# How does the Lorentz gas give a Boltzmann equation, and where does the 3/16 in its diffusion coefficient come from?

A point particle of speed $v$ bounces elastically among fixed hard spheres of radius $a$, placed at random with number density $n$. The motion is deterministic, yet the averaged density is said to obey a memoryless linear Boltzmann equation, with $D=v/(3\pi na^2)$ in three dimensions and $D=3v/(16na)$ for discs in two. How does this follow from mechanics?

Also, the rule $D=v\ell/d$, with mean free path $\ell$ and dimension $d$, reproduces the first value but gives $v/(4na)$ for the second. What does it miss? And what numbers come out for slow electrons in mercury vapour?

---

## Answer

The memory disappears in a limit in which the particle has vanishing probability of meeting the same scatterer twice. The rule $v\ell/d$ misses the fact that a disc scatters preferentially backwards. Both statements are derived below.

### 1. Premises

1. **Scatterers.** They are fixed balls of radius $a$ in unbounded space of dimension $d=2$ or $3$, and they may overlap. Their centres form a Poisson process of density $n$: disjoint regions are independent, and a region of volume $V$ is empty with probability $e^{-nV}$.
2. **Particle.** It is classical and moves freely with velocity $v\mathbf u$, where $|\mathbf u|=1$. At a surface with outward unit normal $\boldsymbol\nu$ it is reflected into $\mathbf u'=\mathbf u-2(\mathbf u\cdot\boldsymbol\nu)\boldsymbol\nu$, so $v$ is conserved.
3. **Initial state.** Position and direction are drawn from a smooth normalised density $f_0(\mathbf x,\mathbf u)$, independently of the scatterers. Starts inside a scatterer are discarded. The density at time $t$, averaged over scatterer configurations, is $f_a(\mathbf x,\mathbf u,t)$; its total mass is at most 1.

Let $\sigma$ be the cross-section of a ball and $V_a$ its volume: $\sigma=2a$, $V_a=\pi a^2$ for $d=2$, and $\sigma=\pi a^2$, $V_a=4\pi a^3/3$ for $d=3$. Define

$$\ell=\frac1{n\sigma},\qquad \gamma=\frac v\ell,\qquad \phi=nV_a .$$

The **Boltzmann–Grad limit** is $a\to0$, $n\to\infty$ with $\ell$, $v$ and $t$ fixed. Since $\phi=\pi a/(2\ell)$ in two dimensions and $\phi=4a/(3\ell)$ in three, $\phi\to0$ in this limit.

### 2. The first free path

A straight flight of length $s$ is unobstructed when no centre lies within distance $a$ of it. That region is a cylinder with two half-ball caps, of volume $\sigma s+V_a$. The start lies outside all scatterers with probability $e^{-\phi}$. Conditional on this, the probability of flying farther than $s$ is

$$\frac{e^{-n(\sigma s+V_a)}}{e^{-\phi}}=e^{-s/\ell}. \tag{1}$$

The first free path is therefore exponential with mean $\ell$. Later flights need a separate argument, because the earlier path has revealed where some scatterers are and which regions are empty.

### 3. One collision

Let the impact vector $\mathbf b$ point perpendicularly from the incoming line of flight to the centre, with length $b<a$. At contact $\mathbf u\cdot\boldsymbol\nu=-\sqrt{1-b^2/a^2}$, so the deflection angle $\theta$ obeys

$$\cos\theta=\mathbf u\cdot\mathbf u'=1-2(\mathbf u\cdot\boldsymbol\nu)^2=\frac{2b^2}{a^2}-1. \tag{2}$$

Take $\mathbf b$ uniform over the cross-section, as section 4 will justify, and let $p$ be the resulting probability density of $\mathbf u'$.

For $d=3$, equation (2) gives $2\pi b\,db/(\pi a^2)=\tfrac12\,d(\cos\theta)$, and the azimuth is uniform. For $d=2$, use a signed $b=a\cos(\theta/2)$ with $0<\theta<2\pi$, so that $|db|/(2a)=\tfrac14\sin(\theta/2)\,d\theta$. Per unit solid angle and per unit angle respectively,

$$p=\frac1{4\pi}\quad(d=3),\qquad p=\frac14\sin\frac\theta2\quad(d=2). \tag{3}$$

Neither depends on $a$. The mean of $b^2$ is $a^2/2$ for $d=3$ and $a^2/3$ for $d=2$. By (2), the mean cosine $g=\langle\cos\theta\rangle$ is

$$g=0\quad(d=3),\qquad g=-\tfrac13\quad(d=2). \tag{4}$$

### 4. The probability of a whole trajectory

A *history* on $[0,t]$ consists of $k\ge0$ collision times $0<t_1<\dots<t_k<t$ and impact vectors $\mathbf b_1,\dots,\mathbf b_k$. Together with the start $(\mathbf x_0,\mathbf u_0)$ at $t_0=0$, it fixes a polygonal path with vertices $\mathbf x_i$ and outgoing directions $\mathbf u_i$. It also fixes the centres that are hit:

$$\mathbf c_i=\mathbf x_{i-1}+\Big[v(t_i-t_{i-1})+\sqrt{a^2-b_i^2}\Big]\mathbf u_{i-1}+\mathbf b_i .$$

Since $\mathbf c_i$ does not depend on later variables, the Jacobian of this map is block triangular. Within one block, $t_i$ moves the centre along $\mathbf u_{i-1}$ at speed $v$, and $\mathbf b_i$ supplies its transverse coordinates. Hence

$$\prod_i d^dc_i=\prod_i v\,dt_i\,d^{d-1}b_i .$$

Call a history *admissible* if each of its $k$ balls touches the path at its own vertex and nowhere else. An admissible history is realised when there are centres at the $\mathbf c_i$ and no other centre lies in the tube $\mathcal T$ of points within distance $a$ of the path. By premise 1 its probability is

$$dP=e^{-n|\mathcal T|}\prod_{i=1}^k nv\,dt_i\,d^{d-1}b_i .$$

Build the tube by starting with the ball around $\mathbf x_0$ and adding one flight at a time. A flight of length $s$ adds at most $\sigma s$ to the volume, because the ball around its starting point is already included. Thus $|\mathcal T|\le V_a+\sigma vt$. Using $nv=\gamma/\sigma$, we obtain for admissible histories

$$dP\ge e^{-\phi}\,dQ,\qquad dQ=e^{-\gamma t}\prod_{i=1}^k\gamma\,dt_i\,\frac{d^{d-1}b_i}{\sigma}. \tag{5}$$

Now regard $Q$ as a measure on all histories, admissible or not. The ordered times fill a volume $t^k/k!$, so $k$ collisions have weight $e^{-\gamma t}(\gamma t)^k/k!$, and these weights sum to 1. So $Q$ is the law of a Markov **random flight**: collisions occur at constant rate $\gamma$, each with an independent uniform impact vector. Call its phase-space density $f(\mathbf x,\mathbf u,t)$.

### 5. The Boltzmann–Grad limit

Let $\varepsilon$ be the $Q$-probability of an inadmissible history. We show that $\varepsilon\to0$.

The two flights adjoining a vertex lie on the outer side of the tangent plane (or line) there, so they do not meet that ball again. The ball lies within $2a$ of its vertex. An inadmissible history must therefore have a vertex within $2a$ of a non-adjoining flight.

By (3) and (5), the law of the polygon under $Q$ does not depend on $a$. A vertex lies on an earlier non-adjoining flight with probability zero, because its position has a density given the previous path. It lies on a later one with probability zero, because that flight's direction has a density and would have to point straight at it. With probability 1 the polygon has finitely many vertices, so the smallest of these vertex-to-flight distances is positive. The probability that it is at most $2a$ then tends to zero with $a$, and so does $\varepsilon$.

By (5), $f_a$ and $f$ share a common non-negative part of mass $e^{-\phi}(1-\varepsilon)$. Each has a non-negative remainder of mass at most $1-e^{-\phi}(1-\varepsilon)\le\phi+\varepsilon$. Therefore

$$\int|f_a-f|\,d\mathbf x\,d\mathbf u\le2(\phi+\varepsilon)\longrightarrow0. \tag{6}$$

This is Gallavotti's theorem. The same bound applies to the laws of whole histories, so in the limit successive free paths are independent and each follows (1).

### 6. The kinetic equation

Define the average over incoming directions,

$$(Kf)(\mathbf u)=\int p(\mathbf u\cdot\mathbf u')\,f(\mathbf u')\,d\mathbf u' .$$

In the random flight, a particle at time $t$ has either not collided, or had its last collision at some time $t'$ and flown freely since. Adding the two cases gives

$$f(\mathbf x,\mathbf u,t)=e^{-\gamma t}f_0(\mathbf x-vt\mathbf u,\mathbf u)+\gamma\int_0^t e^{-\gamma(t-t')}(Kf)\big(\mathbf x-v(t-t')\mathbf u,\mathbf u,t'\big)\,dt' .$$

Apply $\partial_t+v\mathbf u\cdot\nabla$. The shifted positions are constant under this operator, the exponentials produce $-\gamma f$, and the upper limit produces $\gamma Kf$. The result is the **linear Boltzmann (Lorentz–Boltzmann) equation**

$$\boxed{\;(\partial_t+v\mathbf u\cdot\nabla)f=n\sigma v\,(Kf-f)\;} \tag{7}$$

with the kernels (3).

### 7. The diffusion coefficient

Scattering is symmetric about the incoming direction, so the mean outgoing direction is $g\mathbf u$. After $k$ independent collisions it is $g^k\mathbf u$. Averaging over the number of collisions in a time interval $s$ gives

$$\langle\mathbf u(t+s)\cdot\mathbf u(t)\rangle=\sum_{k=0}^\infty e^{-\gamma s}\frac{(\gamma s)^k}{k!}g^k=e^{-s/\tau},\qquad \tau=\frac1{\gamma(1-g)} .$$

The displacement is $\Delta\mathbf x=v\int_0^t\mathbf u(t')\,dt'$. Its square is a double integral whose mean depends on the time difference $s$, so

$$\langle|\Delta\mathbf x|^2\rangle=2v^2\int_0^t(t-s)e^{-s/\tau}ds=2v^2\tau\Big[t-\tau\big(1-e^{-t/\tau}\big)\Big]. \tag{8}$$

With the definition $D=\lim_{t\to\infty}\langle|\Delta\mathbf x|^2\rangle/(2dt)$,

$$D=\frac{v^2\tau}{d}=\frac{v\ell}{d\,(1-g)} .$$

Inserting (4) and $\ell=1/(n\sigma)$,

$$\boxed{\;D=\frac{v}{3\pi na^2}\quad(d=3),\qquad D=\frac{3v}{16\,na}\quad(d=2)\;} \tag{9}$$

The rule $v\ell/d$ is the case $g=0$. For discs the factor $1/(1-g)=3/4$ turns $v/(4na)$ into $3v/(16na)$. These results hold under premises 1–3, with the Boltzmann–Grad limit taken first and the long-time limit second.

The ratio $\langle|\Delta\mathbf x|^2\rangle/(2dt)$ from (8), in units of $v\ell/d$, is plotted against the mean number of collisions $\gamma t$ for spheres and for discs. The two curves start together, because the flight is still nearly free, and separate once collisions matter. Spheres approach the value 1 of the rule $v\ell/d$, whereas discs, which scatter preferentially backwards, level off at $3/4$.

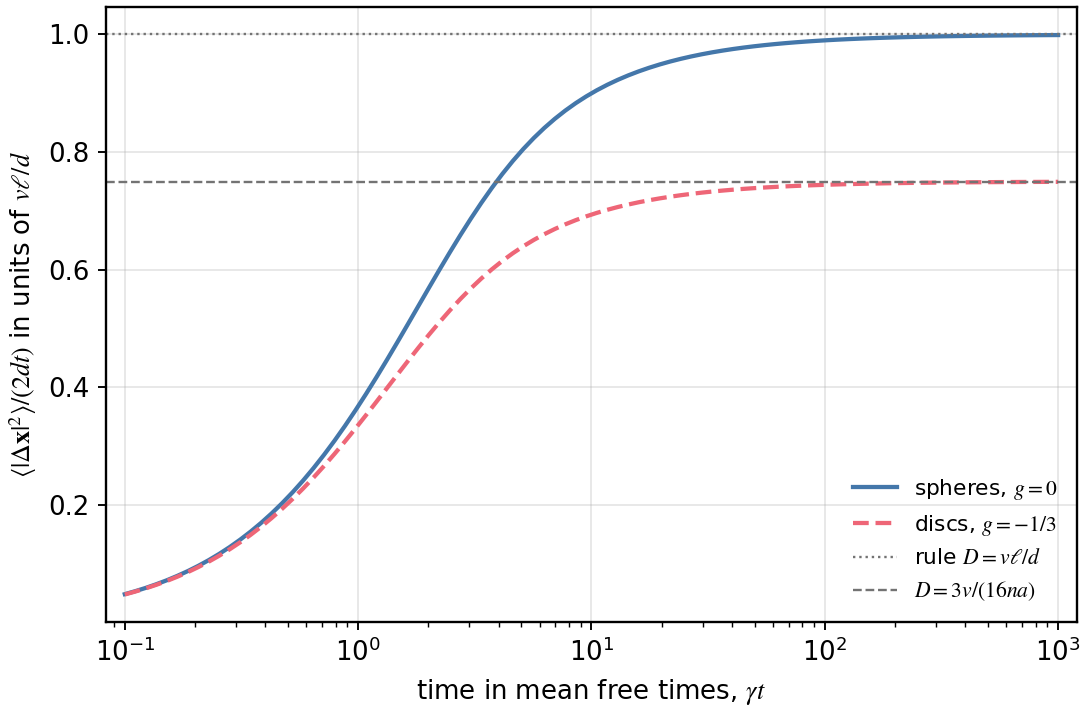

For $d=3$ the same coefficient follows directly from the density modes of (7). Put $f=F(\mathbf u)e^{i\mathbf q\cdot\mathbf x+\lambda t}$ with real $\lambda>-\gamma$, and let $\mu$ be the cosine of the angle between $\mathbf u$ and $\mathbf q$. Since $KF$ is the angular mean $\bar F$, we have $F=\gamma\bar F/(\lambda+\gamma+iqv\mu)$. Averaging over directions requires

$$1=\frac\gamma2\int_{-1}^1\frac{d\mu}{\lambda+\gamma+iqv\mu}=\frac1{q\ell}\arctan\frac{qv}{\lambda+\gamma}.$$

For $0<q\ell<\pi/2$ the solution is

$$\lambda=\gamma\,[\,q\ell\cot(q\ell)-1\,]=-\frac{v\ell}{3}q^2+O(q^4).$$

Long-wavelength modes thus decay as $e^{-Dq^2t}$, which is the decay given by the diffusion equation with the $D$ of (9).

### 8. Slow electrons in mercury vapour

Model the vapour as an ideal gas at temperature $T$ = 400 K and pressure $p_{\rm gas}$ = 10 Pa, with its atoms frozen at Poisson positions. Treat an electron of mass $m$ and kinetic energy $E$ = 1 eV as a classical particle, reflected at an assumed hard-sphere radius $a$ = 0.5 nm. The table evaluates the three-dimensional limiting formulas for these inputs. Values that depend on $a$ belong to this model and are not measured properties of mercury.

| Quantity | Formula | Value |
|---|---|---|
| Atom density | $n=p_{\rm gas}/(k_BT)$ | 1.81 × 10²¹ m⁻³ |
| Volume parameter | $\phi=4\pi na^3/3$ | 9.48 × 10⁻⁷ |
| Electron speed | $v=\sqrt{2E/m}$ | 5.93 × 10⁵ m/s |
| Mean free path | $\ell=1/(\pi na^2)$ | 0.703 mm |
| Direction relaxation time | $\tau=\ell/v$ | 1.19 ns |
| Diffusion coefficient | $D=v/(3\pi na^2)$ | 139 m²/s |

By (8), the root-mean-square displacement reaches $L$ = 2 cm after 481 ns, during which the electron makes on average 406 collisions. The diffusion law $L^2=6Dt$ gives 480 ns, shorter by about one relaxation time.